## Problem

**Lecturer:** SF₆ gas is in equilibrium with a smooth MoS₂ basal plane at $T=$ 300 K and $p=$ 100 Pa. The molecular mass is $m=$ 146.05 amu. A molecule whose centre of mass is displaced by $z$ from its equilibrium height has the potential energy

$$U(z)=-E+\tfrac12 m\omega^2z^2 .$$

The well depth $E=$ 0.25 eV and the angular frequency $\omega=$ 7 × 10¹² $\mathrm{s^{-1}}$ are assumed parameters of the model. The in-plane lattice constant of 2H-MoS₂ is $a=$ 3.16 Å (compiled value, arXiv:1605.07067).

1. Derive the Henry constant $K_\mathrm H=n/p$, where $n$ is the number of adsorbed molecules per area.
2. Evaluate $K_\mathrm H$, $n$ and the number of molecules per surface unit cell.
3. Find the isosteric heat, and the density after heating to 350 K at the same pressure.

**Student:** From where do you count the energy?

**Lecturer:** From a molecule at rest far from the plane. $E$ is positive and reaches down to the minimum of the potential, not to the lowest vibrational level.

**Student:** And what does "smooth" cover?

**Lecturer:** $U$ depends on $z$ and not on $x$ or $y$, so the molecule moves freely in the plane. Three more premises complete the model. The gas is ideal, and adsorbed molecules do not interact with each other. Translation and the normal vibration are classical. Rotation and internal vibration are the same in the layer as in the gas.

## Solution

### Part 1: the Henry constant

**Student:** Then I want to see the two phases compared from the start.

**Lecturer:** Let $Z$ be the partition function of one molecule in a phase. For $N$ indistinguishable molecules without interactions, the free energy is $F=-kT\ln(Z^N/N!)$. With Stirling's formula for large $N$, its derivative gives the chemical potential

$$\mu=\frac{\partial F}{\partial N}=-kT\ln\frac ZN .$$

Equilibrium requires equal $\mu$, hence equal $N/Z$ in the gas and in the layer.

**Student:** For the gas in a volume $V$ I get

$$Z_\mathrm g=q_\mathrm{int}\frac{V}{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}},$$

where $q_\mathrm{int}$ holds rotation and internal vibration.

**Lecturer:** On an area $A$ of the plane, two directions keep their free translation. The third has the phase-space integral over $z$ and its momentum $P_z$:

$$Z_\mathrm a=q_\mathrm{int}\frac{A}{\Lambda^2}\,\frac1h\int_{-\infty}^{\infty}\!e^{-P_z^2/2mkT}\,dP_z\int_{-\infty}^{\infty}\!e^{-U(z)/kT}\,dz .$$

The momentum integral is $\sqrt{2\pi mkT}=h/\Lambda$. The position integral is $\ell\,e^{E/kT}$, with

$$\ell=\int_{-\infty}^{\infty}e^{-m\omega^2z^2/2kT}\,dz=\sqrt{\frac{2\pi kT}{m\omega^2}} .$$

Therefore

$$Z_\mathrm a=q_\mathrm{int}\frac{A}{\Lambda^3}\,\ell\,e^{E/kT}.$$

**Student:** So $q_\mathrm{int}$ and $\Lambda^3$ both cancel when I set $N_\mathrm a/Z_\mathrm a=N_\mathrm g/Z_\mathrm g$?

**Lecturer:** Yes. With $N_\mathrm g/V=p/kT$ for the ideal gas,

$$n=\frac{N_\mathrm a}{A}=\frac{p}{kT}\,\ell\,e^{E/kT},$$

$$\boxed{K_\mathrm H=\frac np=\frac{1}{kT}\sqrt{\frac{2\pi kT}{m\omega^2}}\;e^{E/kT}}$$

The layer holds as many molecules as a slab of gas of thickness $\ell$ whose density is raised by the factor $e^{E/kT}$.

**Student:** A classical vibration has the partition function $kT/\hbar\omega$. Where did Planck's constant go?

**Lecturer:** It cancels against the translation that the molecule gave up. In your variables the result is $n=(p/kT)\,\Lambda\,(kT/\hbar\omega)\,e^{E/kT}$, and

$$\Lambda\,\frac{kT}{\hbar\omega}=\frac{2\pi\hbar}{\sqrt{2\pi mkT}}\,\frac{kT}{\hbar\omega}=\sqrt{\frac{2\pi kT}{m\omega^2}}=\ell .$$

### Part 2: numbers

**Student:** Units first. $kT$ is in joules and $m\omega^2$ in $\mathrm{kg\,s^{-2}}=\mathrm{N\,m^{-1}}$. Their ratio is in $\mathrm{m^2}$, so $\ell$ is a length.

**Lecturer:** And $p/kT$ is in $\mathrm{Pa\,J^{-1}}=\mathrm{m^{-3}}$, so $n$ comes out in $\mathrm{m^{-2}}$. The steps are:

| Quantity | Value | Unit |
|---|---|---|
| $kT$ | 4.14 × 10⁻²¹ | J |
| $m\omega^2$ | 11.9 | $\mathrm{N\,m^{-1}}$ |
| $\ell$ | 46.8 | pm |
| $p/kT$ | 2.41 × 10²² | $\mathrm{m^{-3}}$ |
| $E/kT$ | 9.67 | none |
| $e^{E/kT}$ | 1.58 × 10⁴ | none |
| $K_\mathrm H$ | 1.79 × 10¹⁴ | $\mathrm{m^{-2}\,Pa^{-1}}$ |
| $n=K_\mathrm H\,p$ | 1.79 × 10¹⁶ | $\mathrm{m^{-2}}$ |

Per square centimetre, $n=$ 1.79 × 10¹² $\mathrm{cm^{-2}}$.

**Student:** How does that compare with the lattice?

**Lecturer:** The surface cell is a rhombus with sides $a$ and an angle $2\pi/3$ between them. Its area is

$$A_\mathrm c=a^2\sin\frac{2\pi}{3}=\frac{\sqrt3}{2}a^2,$$

which is 0.0865 nm². The layer holds $nA_\mathrm c=$ 0.00155 molecules per cell, or one molecule per 646 cells.

**Student:** Does that number prove that the molecules ignore each other?

**Lecturer:** No. It gives the mean area per molecule, while the absence of lateral forces is a premise. Under that premise $K_\mathrm H$ does not depend on $p$, and $n$ is proportional to $p$.

**Student:** I object to the limits of the $z$ integral. At large $|z|$ the parabola rises above the energy of a free molecule at rest.

**Lecturer:** Then cut the well where $U=0$, at $|z|=z_0=\sqrt{2E/m\omega^2}$, which is 82.1 pm. With $u=z\sqrt{m\omega^2/2kT}$, the limit becomes $u_0=\sqrt{E/kT}$. The discarded fraction of the integral is

$$\frac{2}{\sqrt\pi}\int_{u_0}^{\infty}e^{-u^2}\,du=\operatorname{erfc}\sqrt{\frac{E}{kT}} .$$

Here it is 1.09 × 10⁻⁵. The cut lowers $n$ by that fraction.

**Student:** Next objection: the vibration is quantised.

**Lecturer:** Put the harmonic levels $\hbar\omega(v+\tfrac12)$ above the bottom of the well, and let $x=\hbar\omega/kT$. The geometric series gives

$$\sum_{v=0}^{\infty}e^{-x(v+1/2)}=\frac{1}{2\sinh(x/2)} .$$

The classical value is $1/x$. Quantisation of the normal mode therefore multiplies $n$ by

$$\frac{x/2}{\sinh(x/2)} .$$

This factor is below 1, since $\sinh y>y$ for $y>0$. For our data $x=$ 0.178, and the density falls by 0.132 percent.

**Student:** You assumed $E$ and $\omega$. How strongly does the answer hang on each of them?

**Lecturer:** Ask what it takes to change $n$ by a factor of two. Since $n\propto1/\omega$, doubling $\omega$ halves $n$. Since $n\propto e^{E/kT}$, raising $E$ by $kT\ln2$, which is 17.9 meV, doubles $n$. That is 7.17 percent of the assumed depth. The density computed here belongs to the model with these two parameters.

**Student:** The plane is made of atoms. Suppose that the depth varies from place to place. Does the smooth plane give too much or too little?

**Lecturer:** Add a lateral potential $u(x,y)$ with zero average over the plane, and keep $\omega$ the same everywhere. The area $A$ in $Z_\mathrm a$ is then multiplied by the plane average $\langle e^{-u/kT}\rangle$. From $e^{-y}\ge1-y$ follows

$$\left\langle e^{-u/kT}\right\rangle\ge1-\frac{\langle u\rangle}{kT}=1 .$$

With $E$ read as the average depth, the smooth-plane formula is a lower bound on the classical density in this extended model.

### Part 3: heat and temperature

**Student:** Is the isosteric heat simply $E$, the energy needed to lift a molecule out of the well?

**Lecturer:** Test it against the definition. Per molecule,

$$q_\mathrm{st}=kT^2\left(\frac{\partial\ln p}{\partial T}\right)_n .$$

Solve the isotherm for $p$:

$$p=\frac{n\,kT}{\ell}\,e^{-E/kT}.$$

Because $\ell\propto T^{1/2}$, at fixed $n$

$$\ln p=\text{const}+\tfrac12\ln T-\frac{E}{kT},$$

$$q_\mathrm{st}=kT^2\left(\frac{1}{2T}+\frac{E}{kT^2}\right)=E+\tfrac12kT .$$

At 300 K this is 263 meV.

**Student:** Where does the extra $\tfrac12kT$ come from?

**Lecturer:** Count by equipartition. A gas molecule has the translational enthalpy $\tfrac32kT+kT=\tfrac52kT$. An adsorbed molecule has $kT$ from motion in the plane, $kT$ from the normal vibration and $-E$ from the well. The internal energies cancel, and the difference is

$$\tfrac52kT-(2kT-E)=E+\tfrac12kT .$$

**Student:** Then for the heating step I keep the prefactor. With $T_1=$ 300 K, $T_2=$ 350 K and the same $p$,

$$\frac{n(T_2)}{n(T_1)}=\sqrt{\frac{T_1}{T_2}}\;\exp\!\left[\frac Ek\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

**Lecturer:** The exponential is 0.251 and the square root is 0.926. Their product is 0.233, so the density falls to 4.16 × 10¹⁵ $\mathrm{m^{-2}}$, or 4.16 × 10¹¹ $\mathrm{cm^{-2}}$.

**Student:** And if I had dropped the square root?

**Lecturer:** You would have overestimated $n(T_2)$ by the factor $\sqrt{T_2/T_1}=$ 1.08. The square root combines two effects: the gas at fixed pressure thins as $1/T$, while the thermal width $\ell$ of the layer grows as $T^{1/2}$.

How does the density fall on heating, and how does the well depth change that fall? The plot shows $n$ against $T$ for SF₆ at fixed $p=$ 100 Pa and $\omega=$ 7 × 10¹² $\mathrm{s^{-1}}$, with the assumed depth $E=$ 0.25 eV between a shallower and a deeper well. The deeper well holds more molecules at every temperature shown, but its density falls by a larger factor over the same heating.

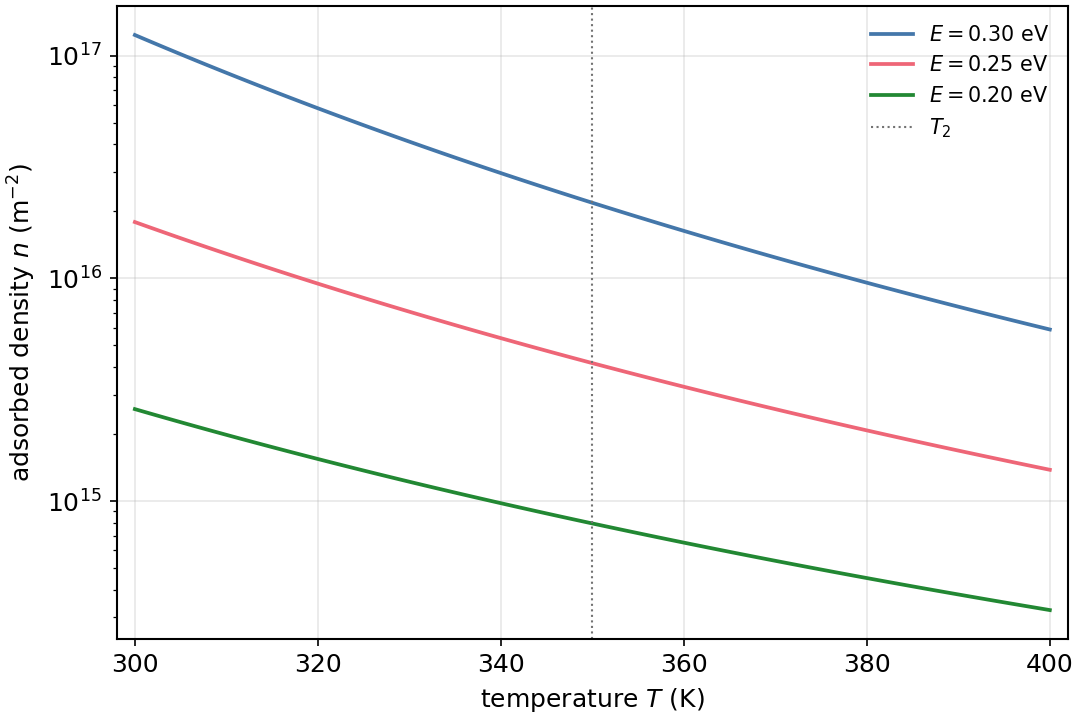

